Dear colleague,

The time $T_{1\rho}$ that you measure under an on-resonance spin lock is set by four frequencies: the strength of the fluctuating coupling, its inverse correlation time, the Larmor frequency and the lock frequency. I derive the rate for two couplings, follow it through the small and large values of each parameter, and then put in numbers for a model of chain motion in polyethylene.

\paragraph{Premises.}
With Hamiltonians in units of angular frequency and $\mathbf F$ the total spin, I take
\begin{equation}
H=\omega_0F_z+\omega_1(F_x\cos\omega_0t+F_y\sin\omega_0t)+H_1(t),
\end{equation}
where $\omega_0,\omega_1>0$. The lock field is thus circularly polarised and lies along $x$ in the rotating frame. The coupling $H_1$ is classical stationary noise of zero mean, expanded in spherical tensor operators of one rank $l$:
\begin{equation}
H_1=\sum_m a_m(t)T_{lm},\qquad
\langle a_m^*(t)a_{m'}(0)\rangle=\delta_{mm'}\sigma_m^2e^{-|t|/\tau}.
\end{equation}
My spectral density is the one-sided transform
\begin{equation}
j(\omega)=\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{\tau}{1+\omega^2\tau^2}.
\end{equation}
I measure the coupling by $\Delta$, the root-mean-square first-order shift of the resonance line when the motion is frozen. The weak-collision limit is taken to mean
\begin{equation}\label{eq:prem}
\Delta^2\tau^2\ll1,\qquad \Delta^2\tau\ll\omega_1\ll\omega_0 .
\end{equation}
The first condition permits second-order perturbation theory. The second makes relaxation slow compared with precession about the lock field, so that the secular approximation applies.

\paragraph{The rate.}
Under these premises Redfield theory gives the decay rate of a spin component $Q$ as
\begin{equation}
R_Q=\frac{1}{\mathrm{Tr}\,Q^2}\,\mathrm{Re}\int_0^\infty
\Big\langle\mathrm{Tr}\,[Q,\tilde H_1(t)]^\dagger[Q,\tilde H_1(0)]\Big\rangle\,dt,
\end{equation}
where the tilde denotes the interaction picture. In the rotating frame $T_{lm}$ acquires the factor $e^{im\omega_0t}$. Resolve it into tensors $T'_{lk}$ quantised along $x$, with amplitudes whose moduli are those of the Wigner elements $d^l_{km}(\pi/2)$. Each obeys $[F_x,T'_{lk}]=kT'_{lk}$ and so acquires a further factor $e^{ik\omega_1t}$. The tensors are orthogonal under the trace, with a common norm $N=\mathrm{Tr}\,T_{lm}^\dagger T_{lm}$. For $Q=F_x$ this leaves
\begin{equation}\label{eq:master}
R\equiv\frac1{T_{1\rho}}=\frac{N}{\mathrm{Tr}\,F_x^2}\sum_{m,k}\sigma_m^2\,w_{mk}\,j(m\omega_0+k\omega_1),
\end{equation}
with weights $w_{mk}=k^2|d^l_{km}(\pi/2)|^2$, which are even in $m$ and in $k$. Setting $\omega_1=0$ gives $1/T_2$. Taking $Q=F_z$ without a lock replaces the sum by $\sum_m m^2\sigma_m^2j(m\omega_0)$ and gives $1/T_1$.

The first coupling is a random field acting on one spin $1/2$ of gyromagnetic ratio $\gamma$, so that $H_1=-\gamma\mathbf B(t)\cdot\mathbf I$ and $\Delta^2=\gamma^2\langle B_z^2\rangle$. Its components are uncorrelated, with $\langle B_x^2\rangle=\langle B_y^2\rangle$ of the same order as $\langle B_z^2\rangle$. Here $l=1$, $T_{10}=I_z$, $N=\mathrm{Tr}\,I_x^2=1/2$, $\sigma_0^2=\Delta^2$ and $\sigma_{\pm1}^2=\gamma^2\langle B_x^2\rangle$. The weights are $w_{01}=1/2$ and $w_{11}=1/4$. With the abbreviation $\bar j(\omega,\delta)=\frac12[j(\omega+\delta)+j(\omega-\delta)]$,
\begin{equation}
R=\gamma^2\langle B_z^2\rangle j(\omega_1)+\gamma^2\langle B_x^2\rangle\bar j(\omega_0,\omega_1),\qquad
\frac1{T_1}=2\gamma^2\langle B_x^2\rangle j(\omega_0).
\end{equation}

The second coupling is that of two like spins $1/2$ at a fixed distance $r$, whose axis $\mathbf n$ reorients isotropically:
\begin{equation}
H_1=b\,[\mathbf I\cdot\mathbf S-3(\mathbf I\cdot\mathbf n)(\mathbf S\cdot\mathbf n)],\qquad
b=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.
\end{equation}
Now $l=2$, $T_{20}=(3I_zS_z-\mathbf I\cdot\mathbf S)/\sqrt6$ and $a_m=-b\sqrt{24\pi/5}\,Y_{2m}^*(\mathbf n)$. Hence $\sigma_m^2=6b^2/5$, $N=1/4$ and $\mathrm{Tr}\,F_x^2=2$, and $\tau$ is the correlation time of the second-rank harmonics. A frozen pair at an angle $\theta$ to the static field has lines shifted by $\pm\frac32bP_2(\cos\theta)$, so $\Delta^2=9b^2/20$. The coupling leaves the singlet untouched and joins the middle triplet level along $x$ to both outer levels at equal rates. Their population difference $\langle F_x\rangle$ therefore decays with a single rate. The nonzero weights are $w_{02}=3/2$, $w_{12}=1$ and $w_{11}=w_{21}=w_{22}=1/4$, which give
\begin{equation}\label{eq:full}
\begin{split}
R=\frac{3b^2}{20}\big[&3j(2\omega_1)+\bar j(\omega_0,\omega_1)+4\bar j(\omega_0,2\omega_1)\\
&+\bar j(2\omega_0,\omega_1)+\bar j(2\omega_0,2\omega_1)\big]
\end{split}
\end{equation}
and $1/T_1=\frac3{10}b^2[j(\omega_0)+4j(2\omega_0)]$.

To use $\omega_1\ll\omega_0$, expand $\bar j=j+\frac12\delta^2j''+\dots$ and note that $\omega^2j''/j=2u(3u-1)/(1+u)^2$, with $u=\omega^2\tau^2$, has a modulus below 6. Replacing $\bar j$ by $j$ thus changes either rate, at leading order, by a fraction smaller than $3\eta^2$, where $\eta=2\omega_1/\omega_0$. The results are
\begin{equation}\label{eq:rf}
\frac1{T_{1\rho}}=\gamma^2\langle B_z^2\rangle j(\omega_1)+\frac1{2T_1}
\qquad\text{(random field)},
\end{equation}
\begin{equation}\label{eq:dip}
\frac1{T_{1\rho}}=\frac{3b^2}{20}\big[3j(2\omega_1)+5j(\omega_0)+2j(2\omega_0)\big]
\qquad\text{(pair)}.
\end{equation}
The pair samples the noise at $2\omega_1$ because its $m=0$ part relaxes the spins through $k=\pm2$, whereas the random field does so through $k=\pm1$.

\paragraph{Dimensional analysis.}
Since $R$, $\Delta$, $\omega_0$, $\omega_1$ and $1/\tau$ share one dimension, $R\tau$ is a function of three pure numbers, which I choose as $\Delta\tau$, $x=2\omega_1\tau$ and $y=\omega_0\tau$. Second order fixes the dependence on the first, and (\ref{eq:dip}) becomes
\begin{equation}\label{eq:G}
R=\Delta^2\tau\,G,\qquad
G=\frac1{1+x^2}+\frac{5}{3(1+y^2)}+\frac{2}{3(1+4y^2)} .
\end{equation}
At fixed frequencies and $\tau$ the rate therefore scales as $\gamma^4/r^6$. Because $x=\eta y\ll y$, an increasing $\tau$ carries the pair through three regimes, separated by $y\sim1$ and $x\sim1$.

\paragraph{Fast motion, $y\ll1$.}
The terms dropped in passing from $\bar j$ to $j$ contribute here at order $x^2$, so I expand (\ref{eq:master}) itself. The sums $\sum w_{mk}=10$, $\sum m^2w_{mk}=13$ and $\sum k^2w_{mk}=34$ give
\begin{equation}
R=\frac{10}3\Delta^2\tau\Big[1-\frac{13}{10}y^2-\frac{17}{20}x^2+\dots\Big],
\end{equation}
while $1/T_1=\frac{10}3\Delta^2\tau[1-\frac{17}5y^2+\dots]$. All three rates tend to $\frac32b^2\tau$, independent of both fields.

\paragraph{Intermediate motion, $x\ll1\ll y$.}
Expanding (\ref{eq:G}) in $x$ and $1/y$ gives
\begin{equation}
R=\Delta^2\tau\Big[1-x^2+\frac{11}{6y^2}+\dots\Big].
\end{equation}
The two corrections cancel at $\tau_*=(11/24)^{1/4}(\omega_0\omega_1)^{-1/2}$. Between the fast and intermediate regimes $G$ falls from $10/3$ to 1, passing the halfway value at $y=0.828$. Nearby, at $y=0.616$, $T_1$ has its minimum, of height $1.05\,\omega_0/\Delta^2$. You will find no minimum of $T_{1\rho}$ there. Indeed, for $x\to0$,
\begin{equation}
\frac{\partial(\tau G)}{\partial\tau}=1+\frac53\phi(y^2)+\frac23\phi(4y^2),\qquad
\phi(u)=\frac{1-u}{(1+u)^2}\ge-\frac18,
\end{equation}
and this derivative is at least $17/24$.

In both regimes $T_{1\rho}$ tends to $T_2$ as $\omega_1\tau\to0$. The fractional difference $1-T_2/T_{1\rho}$ is $\frac{17}{20}x^2$ for $y\ll1$ and $x^2$ for $y\gg1$. The limit is compatible with (\ref{eq:prem}) in the window $\Delta^2\tau\ll\omega_1\ll\min(\omega_0,1/\tau)$.

\paragraph{Slow motion, $x\gg1$.}
All three terms of $G$ are now in their tails:
\begin{equation}
R=\frac{\Delta^2}{4\omega_1^2\tau}\Big[1-\frac1{x^2}+\frac{11}6\eta^2+\dots\Big].
\end{equation}
Thus $T_{1\rho}$ grows as $\omega_1^2\tau$, while $T_2$ continues to fall as $1/\tau$. The first premise restricts this regime to $1\ll x\ll2\omega_1/\Delta$, so you need $2\omega_1\gg\Delta$ to reach it within the present derivation.

\paragraph{The minimum.}
For $y\gg1$ and any $x$, equation (\ref{eq:G}) reduces to
\begin{equation}\label{eq:curve}
R=\frac{\Delta^2}{2\omega_1}\Big[\frac{x}{1+x^2}+\frac{11\eta^2}{6x}\Big].
\end{equation}
Near $x=1$ the first term in the bracket has the slope $-(x-1)/2$ and the second the slope $-11\eta^2/6$. Their sum vanishes, and $T_{1\rho}$ is least as a function of $\tau$, at
\begin{equation}\label{eq:min}
2\omega_1\tau=1-\frac{11}3\eta^2,\qquad
T_{1\rho}^{\min}=\frac{80\,\omega_1}{9b^2}\Big(1-\frac{11}3\eta^2\Big),
\end{equation}
through order $\eta^2$. The position gives you $\tau$, and the depth gives you $b$ independently. For $\eta\to0$, curves of $\omega_1/T_{1\rho}$ against $x$ taken at different lock fields coincide. On that common curve $T_{1\rho}$ is twice its minimum at $x=2\pm\sqrt3$.

The same steps applied to (\ref{eq:rf}), with equal variances of the three field components, put the minimum at $\omega_1\tau=1-2\omega_1^2/\omega_0^2$, with the height $(2\omega_1/\Delta^2)(1-2\omega_1^2/\omega_0^2)$. The condition $2\omega_1\tau\simeq1$ thus belongs to the pair, and $\omega_1\tau\simeq1$ to the random field.

\paragraph{Varying the fields at fixed $\tau$.}
Call $R_\infty$ the part of (\ref{eq:dip}) that does not contain $\omega_1$. It falls from $\frac73\Delta^2\tau$ at small $\omega_0$ to $11\Delta^2/(6\omega_0^2\tau)$ at large $\omega_0$, and $R_\infty T_1$ goes from $7/10$ to $11/8$. For $y\gg1$ you can therefore subtract it by measuring $T_1$. The remainder obeys
\begin{equation}
\frac1{R-R_\infty}=\frac1{\Delta^2\tau}+\frac{4\tau}{\Delta^2}\,\omega_1^2 .
\end{equation}
Against $\omega_1^2$ this is a straight line whose ratio of slope to intercept is $4\tau^2$. A random field with correlation time $2\tau$ and mean-square shift $\Delta^2/2$ produces the same line. The dependence on the lock field by itself consequently leaves $\tau$ uncertain by a factor of two until you have identified the coupling.

\paragraph{Varying the coupling.}
To go beyond second order in $\Delta$ I use a model that can be solved without (\ref{eq:prem}): one spin with $H_1=\Delta\,s(t)I_z$, where $s=\pm1$ flips at the rate $1/(2\tau)$. In the rotating frame the magnetisation $\mathbf M$ precesses about the vector $(\omega_1,0,s\Delta)$, and the flips damp any average containing $s$ at the rate $1/\tau$. The averages $X=\langle M_x\rangle$, $Y=\langle sM_y\rangle$ and $Z=\langle sM_z\rangle$ therefore satisfy
\begin{equation}
\dot X=-\Delta Y,\qquad
\dot Y=\Delta X-\omega_1Z-\frac Y\tau,\qquad
\dot Z=\omega_1Y-\frac Z\tau .
\end{equation}
A non-oscillating solution proportional to $e^{-Rt}$ requires
\begin{equation}\label{eq:cubic}
R\,\big[(1/\tau-R)^2+\omega_1^2\big]=\Delta^2(1/\tau-R).
\end{equation}
Iterating once from $R=\Delta^2j(\omega_1)$, which is the first term of (\ref{eq:rf}), gives
\begin{equation}
R=\Delta^2j(\omega_1)\Big[1+\Delta^2\tau^2\frac{1-\omega_1^2\tau^2}{(1+\omega_1^2\tau^2)^2}+\dots\Big].
\end{equation}
The relative correction is $\Delta^2\tau^2$ for $\omega_1\tau\ll1$, passes through zero at $\omega_1\tau=1$, and tends to $-\Delta^2/\omega_1^2$ for $\omega_1\tau\gg1$. For arbitrary $\Delta/\omega_1$, put $\Omega^2=\Delta^2+\omega_1^2$ and expand (\ref{eq:cubic}) for $\Omega\tau\gg1$:
\begin{equation}
R=\frac{\Delta^2}{\Omega^2\tau}\Big[1-\frac{\omega_1^4}{\Omega^6\tau^2}+\dots\Big].
\end{equation}
In this model a lock with $\omega_1\gg\Delta$ preserves the weak-collision rate $\Delta^2/(\omega_1^2\tau)$ even when $\Delta\tau>1$. The crossover lies at $\Delta=\omega_1$. For $\Delta\gg\omega_1$ the rate of this mode saturates as $(1-\omega_1^2/\Delta^2)/\tau$.

\paragraph{Numbers for a model chain.}
I represent each methylene group of polyethylene by an isolated proton pair that reorients isotropically with one correlation time. I assume a distance $r$ of 0.18 nm and a nuclear $g$ factor of 5.6, with $\gamma=g\mu_N/\hbar$ and $\mu_N$ the nuclear magneton. All the following numbers belong to this model. The coupling $b/2\pi$ is 20.7 kHz, and $\Delta/2\pi$ is 13.9 kHz.

Let your Larmor frequency be 300 MHz and your lock frequency $\omega_1/2\pi$ be 100 kHz. The fast regime then gives way to the intermediate one at a correlation time of 0.439 ns, and $\tau_*$ is 23.9 ns. The $T_1$ minimum, 0.261 s, lies at 0.327 ns. The $T_{1\rho}$ minimum, 0.330 ms, lies at 796 ns, and the correction $11\eta^2/3$ in (\ref{eq:min}) amounts to 1.6 parts per million. Equation (\ref{eq:dip}), its value at $\omega_1=0$ and the pair formula for $T_1$ give:

\begin{center}
\begin{tabular}{cccc}
$\tau$ (ns) & $T_1$ (s) & $T_{1\rho}$ (ms) & $T_2$ (ms)\\
\hline
0.05 & 0.812 & 797 & 797\\
1 & 0.408 & 93.2 & 93.2\\
20 & 7.00 & 6.56 & 6.56\\
800 & 280 & 0.330 & 0.164\\
2000 & 700 & 0.480 & 0.0657
\end{tabular}
\end{center}

The three times nearly coincide in the first row. In the third, $T_{1\rho}$ still follows $T_2$ but lies far below $T_1$. In the last, beyond the minimum, it exceeds $T_2$ by a factor of 7.32. Both $\Delta^2\tau^2$ and $\Delta^2\tau/\omega_1$ stay below $1/20$ in every row, and $\Delta\tau$ reaches 1 at $x=14.4$. At the minimum $\Delta^2\tau^2=\Delta^2/(4\omega_1^2)$, so keeping it below $1/100$ there requires $\omega_1>5\Delta$, a lock frequency above 69.4 kHz.

Following the three formulas of the table continuously in $\tau$ gives the curves in the figure, drawn for the model pair at a Larmor frequency of 300 MHz and a lock frequency of 100 kHz. The times coincide for fast motion, but $T_1$ turns upward at 0.327 ns, while $T_{1\rho}$ goes on falling together with $T_2$. These two part only as $2\omega_1\tau$ approaches 1: $T_{1\rho}$ passes through its minimum at 796 ns, and $T_2$ continues to fall as $1/\tau$.

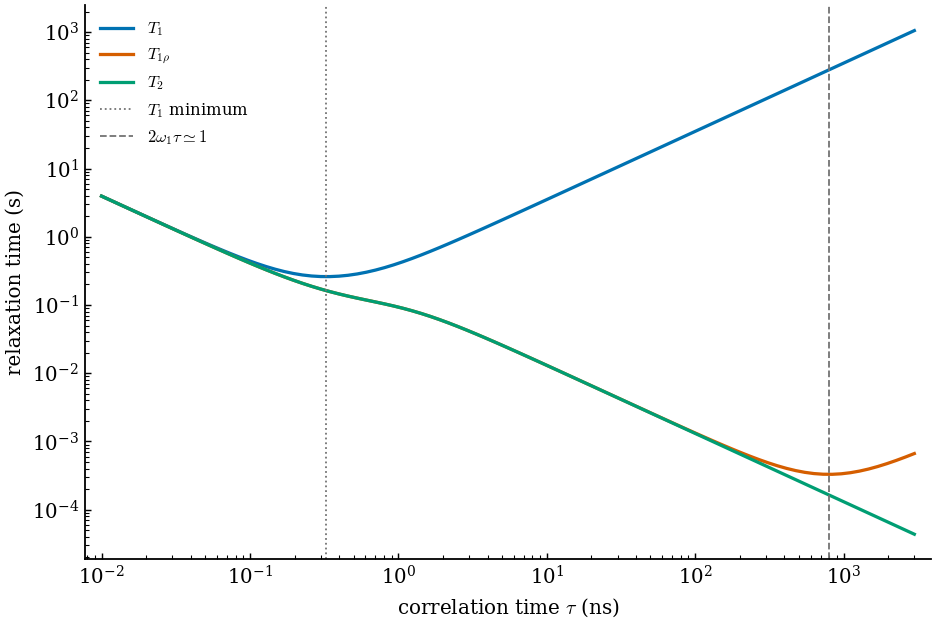

To turn $\tau$ into a temperature $T$, I assume $\tau=\tau_\infty e^{E/k_BT}$, with an assumed $\tau_\infty$ of 0.01 ps and an assumed barrier $E$ of 0.4 eV. The $T_{1\rho}$ minimum then falls at 255 K. The time is twice its minimum at 275 K and at 238 K, where $\Delta^2\tau^2$ has risen to 0.067. For $\eta\to0$, equation (\ref{eq:curve}) gives the slope of your Arrhenius plot as
\begin{equation}
\frac{d\ln T_{1\rho}}{d(1/T)}=\frac{E}{k_B}\,\frac{x^2-1}{x^2+1}.
\end{equation}
It tends to $-E/k_B$ on the hot side and to $+E/k_B$ on the cold side. At the two temperatures where $T_{1\rho}$ has doubled, its modulus is $\sqrt3/2$ of the limiting value, so a barrier that you read from the tangent at either point must be multiplied by $2/\sqrt3$ to give $E$.